\section{Response of the threshold density for Shockley-fault expansion}

A single Shockley fault in 4H-SiC at $T=423$ K is modelled as a quantum well with one subband, whose edge lies $E_b$ below the conduction-band edge $E_c$. Well and bulk electrons share one quasi-Fermi level $\mu$. The bulk gas is nondegenerate. Band bending, holes bound at the fault, dislocation line tension and glide barriers are left out.

\paragraph{Question.} How does the threshold electron density $n_{th}$ respond if, one at a time, (a) $E_b$ rises from 0.3 to 0.32 eV, (b) the energy $\gamma_0$ of the empty fault rises from 0.015 to 0.0165 J/m$^2$, or (c) the temperature rises from 423 to 473 K?

The starting values of $E_b$ and $\gamma_0$ are assumed, as are $g=3$ valleys, an isotropic in-plane mass $m_\parallel=0.4\,m_e$ and an axial mass $m_z=0.33\,m_e$. Bulk and well share $g$ and $m_\parallel$. Masses, $E_b$ and $\gamma_0$ do not depend on temperature.

\paragraph{The threshold.} With spin included,
\begin{equation}
D=\frac{g m_\parallel}{\pi\hbar^2},\qquad
N_c=2g\,m_\parallel\sqrt{m_z}\left(\frac{kT}{2\pi\hbar^2}\right)^{3/2}.
\end{equation}
Let $\eta=(\mu-E_c+E_b)/kT$. The well electrons have the grand potential per area
\begin{equation}
\omega=-D(kT)^2F_1(\eta),\qquad
F_1(\eta)=\int_0^\infty\ln(1+e^{\eta-y})\,dy=-\mathrm{Li}_2(-e^\eta).
\end{equation}
At fixed $\mu$, new fault area costs $\gamma_0+\omega$ per unit area. Expansion starts where this sum vanishes:
\begin{equation}
F_1(\eta)=\frac{\gamma_0}{D(kT)^2},\qquad
n_{th}=N_c\,e^{\eta-E_b/kT},\qquad n_{th}\ll N_c .
\end{equation}

\paragraph{Reasoning.} (a) A deeper well reaches the same filling at a lower $\mu$. Since $\eta$ is unchanged, $n_{th}$ falls by the factor $e^{-\Delta E_b/kT}$.

(b) A costlier fault needs a fuller well, so $\mu$ and $n_{th}$ rise. With $F_1'=F_0=\ln(1+e^\eta)$,
\begin{equation}
\frac{\partial\ln n_{th}}{\partial\ln\gamma_0}=\frac{F_1}{F_0}.
\end{equation}

(c) Two effects compete. At fixed $\mu$, heating lowers $\omega$ because the well gas has positive entropy, so the threshold $\mu$ falls. At fixed $\mu<E_c$, however, heating raises the bulk density. Differentiating the threshold condition gives $F_0\,d\eta=-2F_1\,d\ln T$, hence
\begin{equation}
p=\frac{\partial\ln n_{th}}{\partial\ln T}=\frac32+\frac{E_b}{kT}-\frac{2F_1}{F_0}.
\end{equation}
Here $E_b/kT=8.23$ and $2F_1/F_0=5.63$, so $p=4.10$ is positive and $n_{th}$ rises.

\paragraph{Calculation.} The starting model has $\eta=4.98$, $N_c=2.90 \times 10^{19}$ cm$^{-3}$ and $n_{th}=1.13 \times 10^{18}$ cm$^{-3}$. The estimates below use $e^{-\Delta E_b/kT}$ for (a), $e^{(F_1/F_0)\Delta\gamma_0/\gamma_0}$ for (b) and $(T'/T)^p$ for (c), where $T'$ is the new temperature. The full factors come from solving the threshold condition again.

\begin{center}
\begin{tabular}{lccc}
Change & Estimated factor & Full factor & New $n_{th}$ (cm$^{-3}$)\\ \hline
(a) deeper well & 0.578 & 0.578 & 6.51 × 10¹⁷\\
(b) costlier fault & 1.33 & 1.32 & 1.48 × 10¹⁸\\
(c) higher temperature & 1.58 & 1.55 & 1.75 × 10¹⁸
\end{tabular}
\end{center}

In (b) the estimate exceeds the full factor: $d\ln n_{th}/d\gamma_0=1/(DkT\,kT F_0)$ decreases as the well fills. In all four states $n_{th}$ stays below one tenth of the corresponding $N_c$. In this model the deeper well therefore eases expansion, while the costlier fault and the higher temperature both demand more bulk electrons.

The plot below shows $n_{th}$ against temperature for the starting values $E_b=0.3$ eV and $\gamma_0=0.015$ J/m$^2$, and with either $E_b$ raised to 0.32 eV or $\gamma_0$ raised to 0.0165 J/m$^2$, while $g$ and the masses stay fixed. All three curves rise with temperature, with the deeper well below the starting curve and the costlier fault above it. The vertical lines mark the two temperatures compared in (c).

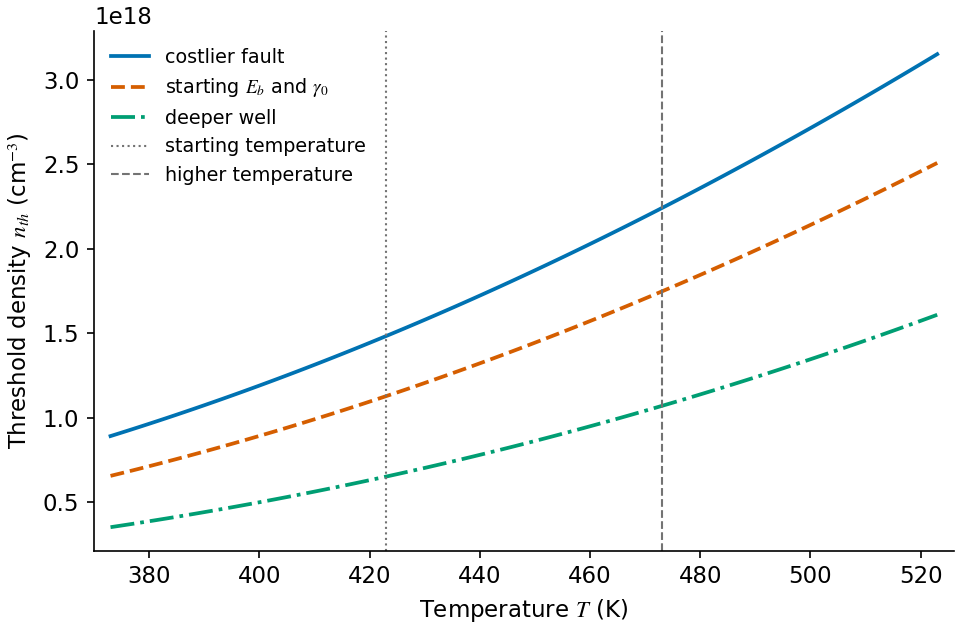

